# Repeater energy saved by a small delay penalty

A repeated wire that may run slower than its minimum delay needs fewer and smaller repeaters. Let $e$ be the fractional delay increase above the minimum. To leading order in $\sqrt e$, the best choice of repeaters lowers

- the **repeater capacitance** by the fraction $(1+g)\sqrt{2e/g}$,
- the **total switching energy** by the fraction $\sqrt{2ge}$.

Here $g=\sqrt{b(1+p)/a}$, where $a$ and $b$ are the delay coefficients and $p$ is the output parasitic defined below. The two fractions differ because the total includes the wire capacitance, which the repeaters do not change. This page shows what happens when the first fraction is quoted in place of the second.

## Model and conventions

A uniform wire of length $L$ has resistance $r$ and capacitance $c$ per unit length. It is cut into $k$ equal segments, each driven by a repeater of size $h$. A repeater of unit size has output resistance $R_0$, input capacitance $C_0$ and output parasitic capacitance $pC_0$. At size $h$ these become $R_0/h$, $hC_0$ and $phC_0$. The receiver at the far end has the input capacitance $hC_0$, so every segment carries one repeater output and one input. Both $k$ and $h$ are treated as continuous positive variables.

The delay of one segment of length $\ell=L/k$ is taken as

$$
T_{\rm seg}=a\frac{R_0}{h}\left[(1+p)hC_0+c\ell\right]+a\,r\ell\,hC_0+b\,rc\,\ell^2 .
$$

The coefficient $a$ = 0.69 multiplies the products of a resistance with a lumped load or of the driver with the wire. The coefficient $b$ = 0.38 multiplies the wire's own distributed product. Adding $k$ segments gives

$$
T=a(1+p)R_0C_0\,k+\frac{b\,rcL^2}{k}+\frac{aR_0cL}{h}+a\,rC_0L\,h .
$$

The first two terms depend on $k$ and the last two on $h$, so the two minimisations are independent:

$$
k_0=L\sqrt{\frac{b\,rc}{a(1+p)R_0C_0}},\qquad h_0=\sqrt{\frac{R_0c}{rC_0}} .
$$

With $x=k/k_0$, $y=h/h_0$ and $\tau=aL\sqrt{R_0C_0rc}$, the delay becomes

$$
T=\tau\left[g\left(x+\frac1x\right)+y+\frac1y\right],\qquad T_0=2\tau(1+g).
$$

For the energy, every node swings fully between zero and the supply voltage $V$, and leakage and short-circuit currents are set to zero. The energy drawn from the supply in one complete cycle, one rise and one fall of every node, is

$$
E=V^2\left[cL+(1+p)C_0kh\right].
$$

### The worked line

The numbers on this page belong to a model metal line with repeaters of negligible output parasitic, $p=0$. They are not data for a particular technology.

| Quantity | Value | Status |
|---|---:|---|
| $r$ | 1000 Ω/mm | assumed |
| $c$ | 200 fF/mm | assumed |
| $R_0$ | 10000 Ω | assumed |
| $C_0$ | 0.1 fF | assumed |
| $L$ | 5 mm | given |
| $V$ | 0.7 V | given |
| $e$ | 1 % | given |

These inputs give $g$ = 0.742, $k_0$ = 52.5, $h_0$ = 141 and a minimum delay of 170 ps. The energy per cycle at minimum delay is $E_0$ = 854 fJ.

## Wrong attempt

> **Wrong: this attempt ends in a false answer. Do not use its conclusion.**
>
> **Step 1.** Write $k=k_0(1-u)$ and $h=h_0(1-v)$. To second order in the cuts, the delay penalty is
>
> $$2(1+g)e=gu^2+v^2.$$
>
> **Step 2.** Maximise $u+v$ at fixed $e$. The result is $v=gu$, hence
>
> $$u=\sqrt{2e/g},\qquad v=\sqrt{2ge}.$$
>
> **Step 3.** The repeater capacitance is proportional to $kh$, so to leading order it falls by the fraction
>
> $$u+v=(1+g)\sqrt{2e/g}.$$
>
> **Step 4.** Switching energy is proportional to capacitance at fixed voltage. The energy therefore falls by the same fraction:
>
> $$\frac{E_0-E}{E_0}=(1+g)\sqrt{2e/g}.$$
>
> **Wrong answer.** A delay penalty of 1 % saves 28.6 % of the total energy, which is 244 fJ per cycle.

## The symptom

Put the cuts of Step 2 back into the line and count its capacitance again. The number of repeaters falls by 16.4 % and their size by 12.2 %.

| Part | At minimum delay (fF) | After the cuts (fF) | Fractional fall (%) |
|---|---:|---:|---:|
| Wire | 1000.0 | 1000.0 | 0 |
| Repeaters | 742.1 | 544.7 | 26.6 |
| Total | 1742.1 | 1544.7 | 11.3 |

The energy is $V^2$ times the total capacitance, so its fractional fall is the entry in the last row. That entry is less than half of the quoted 28.6 %.

The small-cut approximation does not explain the gap. The repeater row differs from the quoted fraction by the product $uv$, because $1-(1-u)(1-v)=u+v-uv$. This product amounts to 2 percentage points. The rest of the gap appears between the repeater row and the total row, where the wire enters the denominator.

## The faulty line

The fault is in **Step 4**. Energy is proportional to the *total* switched capacitance, whereas Step 3 found the fractional fall of the *repeater* capacitance. Let $F$ be that repeater fraction and $C_{\rm rep,0}$ the repeater capacitance at minimum delay. The energy saved is

$$
E_0-E=V^2\,F\,C_{\rm rep,0},
$$

while the faulty line asserts

$$
E_0-E=V^2\,F\left(cL+C_{\rm rep,0}\right).
$$

The additional term $V^2FcL$ would require the wire to lose the fraction $F$ of its capacitance. Since $c$ and $L$ are fixed, the wire loses none. Steps 1 to 3 stand.

## Mended derivation

### 1. Delay penalty

From $x+1/x-2=(1-x)^2/x$ and the same identity for $y$,

$$
e=\frac{T-T_0}{T_0}=\frac{1}{2(1+g)}\left[g\,\frac{(1-x)^2}{x}+\frac{(1-y)^2}{y}\right].
$$

Set $x=1-u$ and $y=1-v$, with $g$ held fixed as $e\to0$. The cuts are then of order $\sqrt e$, and

$$
gu^2+v^2=2(1+g)e+O(e^{3/2}).
$$

The penalty is quadratic in the cuts because the starting point is a minimum of the delay. The capacitance is linear in them. This is the origin of the square root.

### 2. Best pair of cuts

The repeater fraction is $F=1-xy=u+v-uv$, which equals $u+v$ up to terms of order $e$. The Cauchy–Schwarz inequality gives

$$
(u+v)^2=\left(\frac{1}{\sqrt g}\,\sqrt g\,u+1\cdot v\right)^2\le\left(\frac1g+1\right)\left(gu^2+v^2\right).
$$

Insert the delay constraint:

$$
(u+v)^2\le\frac{2(1+g)^2e}{g}
$$

to leading order. Equality holds for $v=gu$. The best cuts are therefore

$$
u=\sqrt{\frac{2e}{g}}\ \text{(number)},\qquad v=\sqrt{2ge}\ \text{(size)},\qquad F=(1+g)\sqrt{\frac{2e}{g}} .
$$

### 3. Share of the repeaters in the total

At minimum delay the repeater capacitance is

$$
C_{\rm rep,0}=(1+p)C_0k_0h_0=(1+p)\,cL\sqrt{\frac{b}{a(1+p)}}=g\,cL .
$$

Thus $g$ is also the ratio of repeater to wire capacitance at minimum delay. The repeaters' share of the energy is

$$
\frac{C_{\rm rep,0}}{cL+C_{\rm rep,0}}=\frac{g}{1+g},
$$

which is 42.6 % for the worked line.

### 4. Saving in total energy

Multiply the repeater fraction by the repeater share:

$$
\boxed{\;S=\frac{E_0-E}{E_0}=\frac{g}{1+g}\,(1+g)\sqrt{\frac{2e}{g}}=\sqrt{2ge}\;}
$$

To leading order, the fraction of total energy saved equals the fractional cut in repeater size.

### Cutting one variable alone

The same constraint shows what is lost when one variable stays at its minimum-delay value. With $u=0$, the size cut is $v=\sqrt{2(1+g)e}$. With $v=0$, the number cut is $u=\sqrt{2(1+g)e/g}$. Divided by the best joint $F$, these give

$$
\frac{F_{\rm size}}{F}=\sqrt{\frac{g}{1+g}},\qquad \frac{F_{\rm number}}{F}=\frac{1}{\sqrt{1+g}} .
$$

For $p=0$ the ratios are 0.653 and 0.758. They apply equally to the saving in total energy, since the repeater share is a common factor.

## Size of the error for $p=0$

The faulty answer exceeds the mended one by the factor

$$
\frac{F}{S}=\frac{1+g}{g}=1+\sqrt{\frac{a}{b(1+p)}} .
$$

For $p=0$ this is 2.35. The factor does not depend on $e$, so a smaller delay penalty does not cure the mistake. It also does not depend on $r$, $c$, $R_0$, $C_0$, $L$ or $V$.

For the worked line at $e$ = 1 %:

| Quantity | Faulty | Mended |
|---|---:|---:|
| Fraction of total energy saved | 28.6 % | 12.2 % |
| Energy saved per cycle | 244 fJ | 104 fJ |

The overstatement is 140 fJ per cycle. It equals $F\,cLV^2$, the saving wrongly credited to the wire.

## Check without the small-penalty expansion

The optimum can also be found at finite $e$. This separates the error of the expansion from the error of the denominator. Put $x=\exp(-s)$ and $y=\exp(-t)$. The delay constraint becomes

$$
g\cosh s+\cosh t=(1+g)(1+e),
$$

and the repeater fraction is $F=1-\exp(-w)$ with $w=s+t$. Maximising $F$ means maximising $w$. Expanding the squares gives the identity

$$
(g\cosh s+\cosh t)^2-(g\sinh s-\sinh t)^2=1+g^2+2g\cosh w .
$$

The second square is not negative, so

$$
1+g^2+2g\cosh w\le(1+g)^2(1+e)^2 ,
$$

with equality when $g\sinh s=\sinh t$. For any $w>0$ this condition has a solution with $0<s<w$, because $g\sinh s-\sinh(w-s)$ changes sign on that interval. The bound is therefore reached. Using $\cosh w-1=2\sinh^2(w/2)$,

$$
w=2\,\mathrm{arsinh}\!\left[\frac{1+g}{2}\sqrt{\frac{e(2+e)}{g}}\right],\qquad
S=\frac{g}{1+g}\left[1-\exp(-w)\right].
$$

As $e\to0$, $w\to(1+g)\sqrt{2e/g}$ and $S\to\sqrt{2ge}$, in agreement with the mended derivation.

For $p=0$ the two forms compare as follows. All entries are percentages.

| Delay penalty | Repeater fraction, leading | Repeater fraction, finite $e$ | Total energy, leading | Total energy, finite $e$ |
|---:|---:|---:|---:|---:|
| 0.25 | 14.3 | 13.3 | 6.09 | 5.67 |
| 1 | 28.6 | 24.9 | 12.2 | 10.6 |
| 4 | 57.2 | 43.4 | 24.4 | 18.5 |

In each row the leading-order law lies above the finite-$e$ value. Each row has four times the penalty of the row before it, so the leading-order entries double.

The finite form also supplies a ceiling. Since $\exp(-w)>0$, the saving $S$ stays below the repeater share $g/(1+g)$. If $F$ is misquoted as a fraction of total energy, it reaches this ceiling when $\exp(-w)=1/(1+g)$. Inserting this in the equality above gives

$$
(1+e_*)^2=1+\left(\frac{g}{1+g}\right)^3 .
$$

For $p=0$, $e_*$ = 3.79 %. In the last row of the table the penalty is larger than $e_*$. There the misquoted fraction, 43.4 %, exceeds the 42.6 % of the energy that the repeaters used at minimum delay, although repeaters remain on the line and still draw energy.

At what delay penalty does the repeater fraction, misquoted as a saving in total energy, exceed all the energy that the repeaters used at minimum delay? The plot shows $F$ and $S$ at finite $e$, together with the leading-order saving $\sqrt{2ge}$, for $p=0$ and fixed $g$ = 0.742. The curve of $F$ crosses the repeater share at $e_*$ = 3.79 %, while $S$ stays well below that share and the leading-order law rises increasingly above $S$.

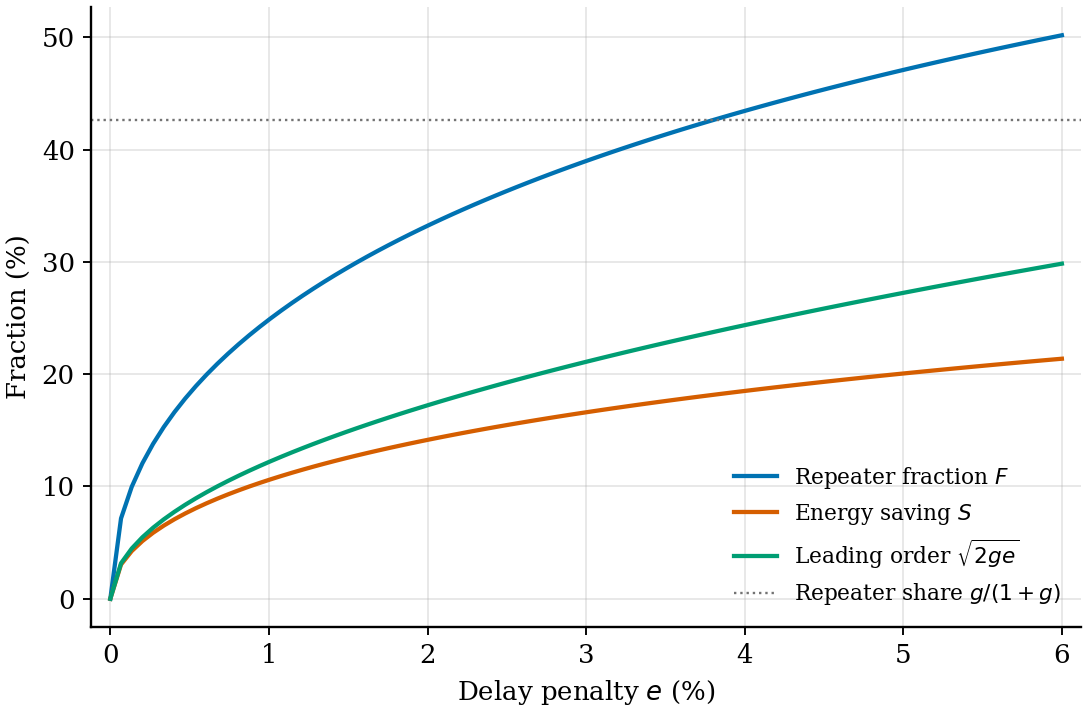

